Drain delay and the velocity profile: what happens if one thing changes?

Question

Electrons enter the depletion region at the drain end of a model InGaAs channel. They cross a fast entrance section first and then drift at a lower, saturated speed to the exit. How does the signal delay of the region respond if the entrance gets faster, the drift gets faster, the fast section gets longer, the fast section moves to the exit, or the whole region gets longer?

Each answer below starts with a prediction of sign and size by reasoning, followed by the calculation.

Premises and conventions

- The region extends from x = 0 (entrance) to x = W (exit). Fields and currents point along x, and the permittivity ε is uniform. This is what plane-parallel induction means here.
- The signal changes neither W nor the voltage across the region.
- Every electron at x moves with the speed v(x) > 0, which the signal does not change. There is no diffusion, trapping or generation.
- Signals vary as exp(jωt). The injected signal current is i₀ and the terminal signal current is i, both counted positive in the same direction. The delay τ is defined by i/i₀ = 1 − jωτ + terms of order ω². A positive τ is a lag.

The result

An electron reaches x at the time t(x) = ∫₀ˣ dx′/v(x′) after its entry. The convection current at x is therefore the injected current, delayed by t(x):

    i_c(x) = i₀ exp(−jωt(x))

The sum of convection and displacement current is the same at every x, and it equals i. Average this sum over the region. The displacement part contains the time derivative of ∫₀ᵂ E dx, which is zero because the voltage is held fixed. What remains is

    i = (1/W) ∫₀ᵂ i_c(x) dx

Expanding the exponential to first order in ω gives

    τ = (1/W) ∫₀ᵂ t(x) dx

So the delay is the arrival time averaged over position. Now insert t(x) and exchange the order of integration. The slab at x′ delays the arrival at all points between x′ and W, a fraction 1 − x′/W of the region. Hence

    τ = ∫₀ᵂ (1 − x/W) / v(x) dx

For a uniform speed this is W/(2v), half the transit time.

The weight has a direct meaning. An electron that has reached x has already induced the fraction x/W of its charge at the terminal. Time lost in the slab at x postpones only the remaining fraction, 1 − x/W. Time lost at the entrance counts in full, and time lost just before the exit counts for nothing.

The reference case

The fast section has length a and speed v₁. The rest has speed v₂ < v₁. Integrating the weight over each section gives two weighted lengths:

    L₁ = a − a²/(2W)
    L₂ = (W − a)²/(2W)
    L₁ + L₂ = W/2

The delay is then

    τ = L₁/v₁ + L₂/v₂

With s = 1/v₂ − 1/v₁, the time saved per unit length when slow channel is replaced by fast channel, the same delay reads

    τ = W/(2v₂) − s L₁

The numbers are those of a model with assumed parameters: W = 100 nm, a = 30 nm, v₁ = 4 × 10⁵ m/s and v₂ = 10⁵ m/s. They give

    L₁ = 25.5 nm
    L₂ = 24.5 nm
    s = 7.50 fs/nm
    τ = 308.75 fs

The full transit time is T = a/v₁ + (W − a)/v₂ = 775.00 fs. Half of it is 387.50 fs, which is more than τ. The fast section lies where the weight is high, so the rule "half the transit time" overestimates the delay of this profile.

As a check on the expansion, take a signal period of 1 ns and keep the full exponential. The phase lag of i behind i₀, divided by ω, comes out as 309 fs.

Change 1: the entrance section gets faster

Raise v₁ by p = 25 % and keep everything else.

Reasoning. Less time is spent at high weight, so τ falls. The change acts on the term L₁/v₁ alone, which is 63.75 fs. That is the most any increase of v₁ can save. A speed higher by the fraction p shortens a time by the fraction p/(1 + p), so the saving is a modest part of a small term.

Calculation.

    Δτ = −(L₁/v₁) p/(1 + p) = -12.75 fs

This is -4.1 % of τ.

Change 2: the saturated drift gets faster

Go back to the reference case and raise v₂ by the same 25 %.

Reasoning. Again τ falls. It is tempting to expect a smaller effect than in change 1, because the slow section lies at lower weight. But the slow section is also longer, and the two weighted lengths L₁ and L₂ differ by less than a tenth. What separates the two terms is therefore mainly the speed, and v₁/v₂ is 4. The effect should exceed that of change 1 by nearly this factor.

Calculation.

    Δτ = −(L₂/v₂) p/(1 + p) = -49.00 fs

This is -15.9 % of τ, and 3.84 times the effect of change 1.

The lesson is to separate two questions. The weight 1 − x/W tells how much a given time saving is worth at x. The local speed tells how much time there is to save. An equal percentage gain in speed pays more in the section with the larger L/v.

Change 3: the fast section gets longer

Go back to the reference case and extend the fast section by Δa = 10 nm. W stays the same, so slow channel is replaced by fast channel between a and a + Δa.

Reasoning. The electrons save the time s Δa = 75.00 fs, so τ falls. The saving counts with the weight of the converted slab, which drops from 0.70 at its front to 0.60 at its back. The reduction must lie between 45.00 fs and 52.50 fs.

Calculation. The weight is linear in x, so its mean over the slab is its value at the middle:

    Δτ = −s Δa [1 − (a + Δa/2)/W] = -48.75 fs

This is -15.8 % of τ. For the same Δa, the gain shrinks as a grows, because each further slab lies closer to the exit.

Change 4: the fast section moves to the exit

Go back to the reference case and reverse the profile: slow drift first, then the fast section of length a up to x = W.

Reasoning. Both sections keep their lengths and speeds, so the transit time T stays the same. A view based on transit time alone would predict no effect. But the time saving s a = 225.00 fs now sits at low weight, so τ rises. The middle of the fast section has moved by W − a, which lowers the mean weight of the saving by (W − a)/W = 0.70.

Calculation.

    Δτ = s a (1 − a/W) = 157.50 fs

The delay becomes 466.25 fs, a change of 51.0 %.

There is a check that needs no new integral. Reversing the profile is the same as keeping it and replacing the weight 1 − x/W by x/W. The two weights add up to one, so the two delays must add up to the transit time:

    τ(original) + τ(reversed) = T

Here the sum is 775.00 fs. This holds for any profile v(x) under the premises above. If one order gives less than T/2, the reversed order gives more than T/2 by the same amount.

The curves for the two orders are furthest apart when the fast section fills half the region, and they meet at a = 0 and a = W, where the speed is uniform. They show the delay τ against the length a of the fast section, with W = 100 nm, v₁ = 4 × 10⁵ m/s and v₂ = 10⁵ m/s held fixed. Half the transit time runs midway between them at every a.

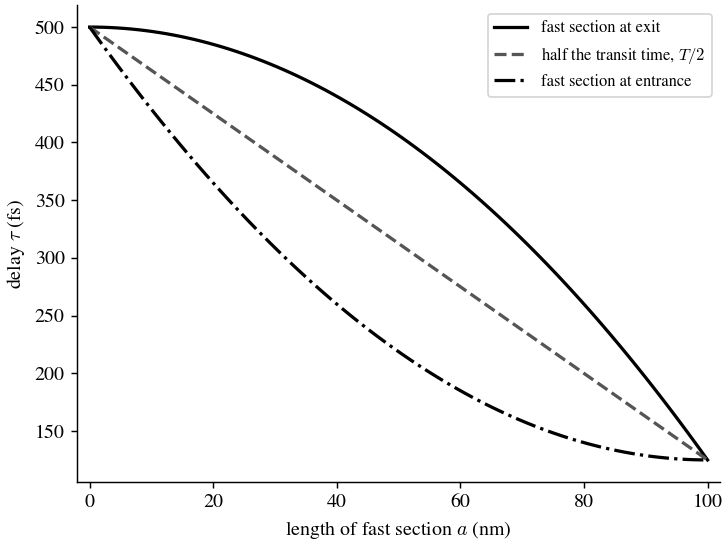

Change 5: the depletion region gets longer

Go back to the reference case and add ΔW = 25 nm of slow drift at the exit, so that W′ = W + ΔW. The fast section keeps its length and speed.

Reasoning. The transit time grows by ΔW/v₂ = 250.00 fs. The new slab lies at the exit, where the weight is low, which suggests a very small effect. This overlooks that the weight itself changes. At every x > 0 in the old region it rises from 1 − x/W to 1 − x/W′, because an electron at x has now induced a smaller fraction of its charge. So τ rises for two reasons.

The size can be bracketed. Count the old weight as zero beyond W. The increase in weight is then nowhere negative, and its integral is W′/2 − W/2 = ΔW/2. Each part of it is divided by either v₁ or v₂. Hence Δτ lies between

    ΔW/(2v₁) = 31.25 fs

and

    ΔW/(2v₂) = 125.00 fs

Calculation. Use τ = W/(2v₂) − s L₁ for both lengths and subtract:

    Δτ = ΔW/(2v₂) − (s a²/2)(1/W − 1/W′) = 118.25 fs

This is 38.3 % of τ, and it lies within the bracket.

Change 6: can a higher speed repay the longer region?

Keep the longer region of change 5 and ask which speed would bring the delay back to its reference value.

Reasoning. Try the entrance first. Even if v₁ grows without limit, the slow part of the delay remains. In the longer region this part has the weighted length L₂′ = (W′ − a)²/(2W′) = 36.1 nm. If L₂′/v₂ already exceeds the old τ, no entrance speed is high enough, and the drift speed has to rise instead.

Calculation. The slow part alone is

    L₂′/v₂ = 361.00 fs

This is more than the reference delay of 308.75 fs, so a faster entrance of the same length cannot repay the added length. For the drift speed, keep v₁ and set L₁′/v₁ + L₂′/v₂′ = τ, where L₁′ = a − a²/(2W′). Then

    v₂′ = L₂′/(τ − L₁′/v₁) = 1.49 × 10⁵ m/s

The saturated drift would have to be faster by 48.7 %.

Summary of the model's response

Reference delay: 308.75 fs. Each line is one change from the reference case.

- v₁ higher by 25 %: Δτ = -12.75 fs
- v₂ higher by 25 %: Δτ = -49.00 fs
- fast section longer by 10 nm: Δτ = -48.75 fs
- fast section moved to the exit: Δτ = 157.50 fs
- region longer by 25 nm: Δτ = 118.25 fs

To predict a new case at fixed W, first find where the time per unit length, 1/v, changes and by how much. Then multiply by 1 − x/W and integrate. If W changes too, recompute the weight over the whole region before comparing the delays.